## Substrate strain and the double well of a ScAlN film

Let $P$ be the polarisation along the hexagonal $c$ axis, measured from the nonpolar hexagonal phase. A uniform, single-domain film of high-scandium ScAlN lies on a thick substrate with its surface normal along $c$. The macroscopic field is zero, the top surface is free ($\sigma_3=0$) and shear stresses vanish. Tensile stress and strain are positive. The misfit $\varepsilon_m=(a_s-a_h)/a_h$ compares the in-plane lattice parameter $a_s$ imposed by the substrate with the value $a_h$ of the stress-free nonpolar phase.

### The clamped free energy

With compliances $s_{ij}$ at fixed $P$, the stress-dependent free energy density is

$$G=\alpha P^2+\beta P^4-\tfrac12 s_{11}(\sigma_1^2+\sigma_2^2)-s_{12}\sigma_1\sigma_2-Q_{31}(\sigma_1+\sigma_2)P^2 .$$

Here $\beta>0$ and $S=s_{11}+s_{12}>0$. The in-plane strain is $\varepsilon_1=-\partial G/\partial\sigma_1$. For equal biaxial clamping, $\sigma_1=\sigma_2=\sigma$ and $\varepsilon_1=\varepsilon_2=\varepsilon_m$, so

$$\sigma=\frac{\varepsilon_m-Q_{31}P^2}{S}.$$

At fixed strain the relevant energy is $F=G+2\sigma\varepsilon_m$. Inserting $\sigma$ gives

$$F=\alpha P^2+\beta P^4+\frac{(\varepsilon_m-Q_{31}P^2)^2}{S}=\frac{\varepsilon_m^2}{S}+\alpha'P^2+\beta'P^4,$$

$$\alpha'=\alpha-\frac{2Q_{31}\varepsilon_m}{S},\qquad \beta'=\beta+\frac{Q_{31}^2}{S}.$$

For $\alpha'<0$ the minima lie at $\pm P_s$, and the barrier for uniform reversal is $U=F(0)-F(P_s)$:

$$P_s^2=-\frac{\alpha'}{2\beta'},\qquad U=\frac{\alpha'^2}{4\beta'} .$$

### Question

A model film has the assumed parameters $\alpha=$ -4 × 10⁸ J m/C², $\beta=$ 5 × 10⁸ J m⁵/C⁴, $Q_{31}=$ −0.04 m⁴/C² and $S=$ 4 × 10⁻¹² Pa⁻¹. Its misfit is −1 %. How do $P_s$ and $U$ respond to each of these changes, made separately from this reference state?

1. The misfit becomes 1 %.
2. $S$ doubles.
3. The film is released from the substrate and becomes stress-free.
4. A change of composition, modelled by $\alpha$ alone, raises $\alpha$ to an assumed 10⁸ J m/C². The misfit is held fixed.

### Prediction by reasoning

**Change 1.** Since $Q_{31}<0$, polarisation shrinks the stress-free film in the plane. Tensile misfit opposes this contraction and raises $\alpha'$, while $\beta'$ stays fixed. Both $P_s$ and $U$ must fall: $P_s$ scales as $|\alpha'|^{1/2}$ and $U$ as $\alpha'^2$, so the barrier responds more strongly. The double well survives as long as $\varepsilon_m<\alpha S/(2Q_{31})$, which is 2 % here.

**Changes 2 and 3.** Put $k=1/S$, $P_0^2=-\alpha/(2\beta)$ and $P_m^2=\varepsilon_m/Q_{31}$. The first is the squared polarisation of the stress-free film; the second is the value at which the clamped film has no in-plane stress. Then

$$P_s^2=\frac{\beta P_0^2+kQ_{31}^2P_m^2}{\beta+kQ_{31}^2}$$

is a weighted mean of the two. Here $P_0^2=$ 0.400 C²/m⁴ exceeds $P_m^2=$ 0.250 C²/m⁴. Softening lowers $k$, shifts the weight to $P_0^2$ and raises $P_s$.

The barrier moves the other way. Because $F$ is stationary at $P_s$, the shift of the minimum does not contribute to first order, and

$$\frac{dU}{dk}=\varepsilon_m^2-(\varepsilon_m-Q_{31}P_s^2)^2=Q_{31}^2P_s^2(2P_m^2-P_s^2).$$

This is positive because $P_s^2\le P_0^2<2P_m^2$. Lowering $k$ therefore lowers $U$. Release is the limit $k\to0$, in which $\alpha'$ and $\beta'$ return to $\alpha$ and $\beta$. It acts in the same direction as softening, but further.

**Change 4.** With $\alpha>0$ a stress-free film has its single minimum at $P=0$. The compressive clamp contributes $-2Q_{31}\varepsilon_m/S=$ −2.00 × 10⁸ J m/C², which outweighs the new $\alpha$. The film stays polar, with smaller $P_s$ and $U$.

### Calculation

| State | $\alpha'$ (J m/C²) | $\beta'$ (J m⁵/C⁴) | $P_s$ (C/m²) | $U$ (J/cm³) |
|---|---:|---:|---:|---:|
| Reference | −6.00 × 10⁸ | 9.00 × 10⁸ | 0.577 | 100 |
| 1. Tensile misfit | −2.00 × 10⁸ | 9.00 × 10⁸ | 0.333 | 11.1 |
| 2. Doubled $S$ | −5.00 × 10⁸ | 7.00 × 10⁸ | 0.598 | 89.3 |
| 3. Released | -4 × 10⁸ | 5 × 10⁸ | 0.632 | 80 |
| 4. Raised $\alpha$ | −1.00 × 10⁸ | 9.00 × 10⁸ | 0.236 | 2.78 |

Change 1 multiplies $P_s$ by 0.577 and $U$ by 0.111. Changes 2 and 3 multiply $P_s$ by 1.04 and 1.10, and $U$ by 0.893 and 0.800. In these two changes a larger polarisation accompanies a lower barrier. Change 4 multiplies $P_s$ by 0.408 and $U$ by 0.0278: the substrate maintains a double well that the stress-free film has lost.

Changes 2 and 3, softening and release, appear here as the energy $\alpha'P^2+\beta'P^4$ over the positive half of the symmetric double well, with $\alpha=$ -4 × 10⁸ J m/C² and $\beta=$ 5 × 10⁸ J m⁵/C⁴ throughout and a misfit of −1 % in the two clamped states. From the reference through doubled $S$ to the released film, the minimum moves to larger $P$ while the well, whose depth is $U$, becomes shallower.

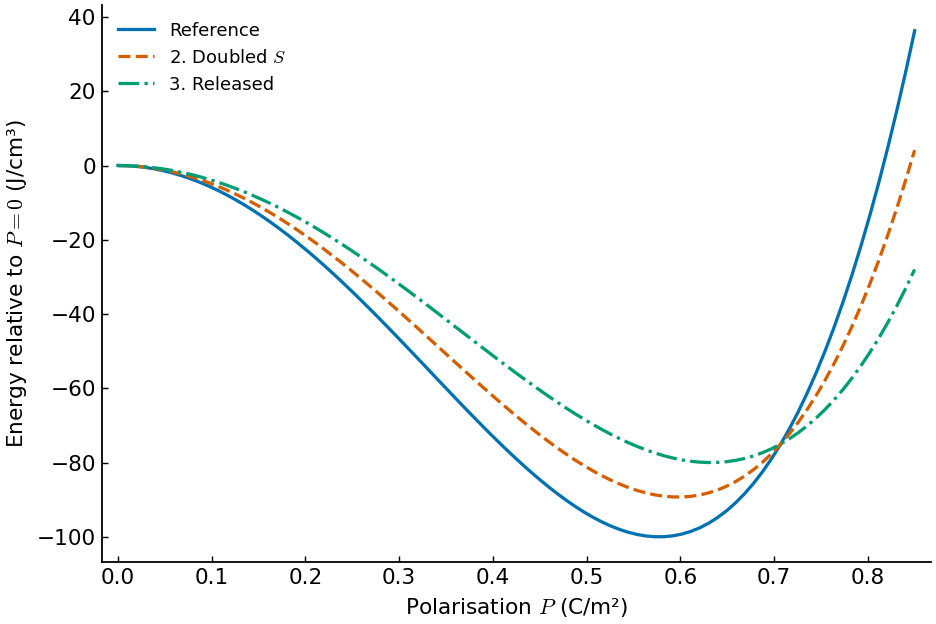

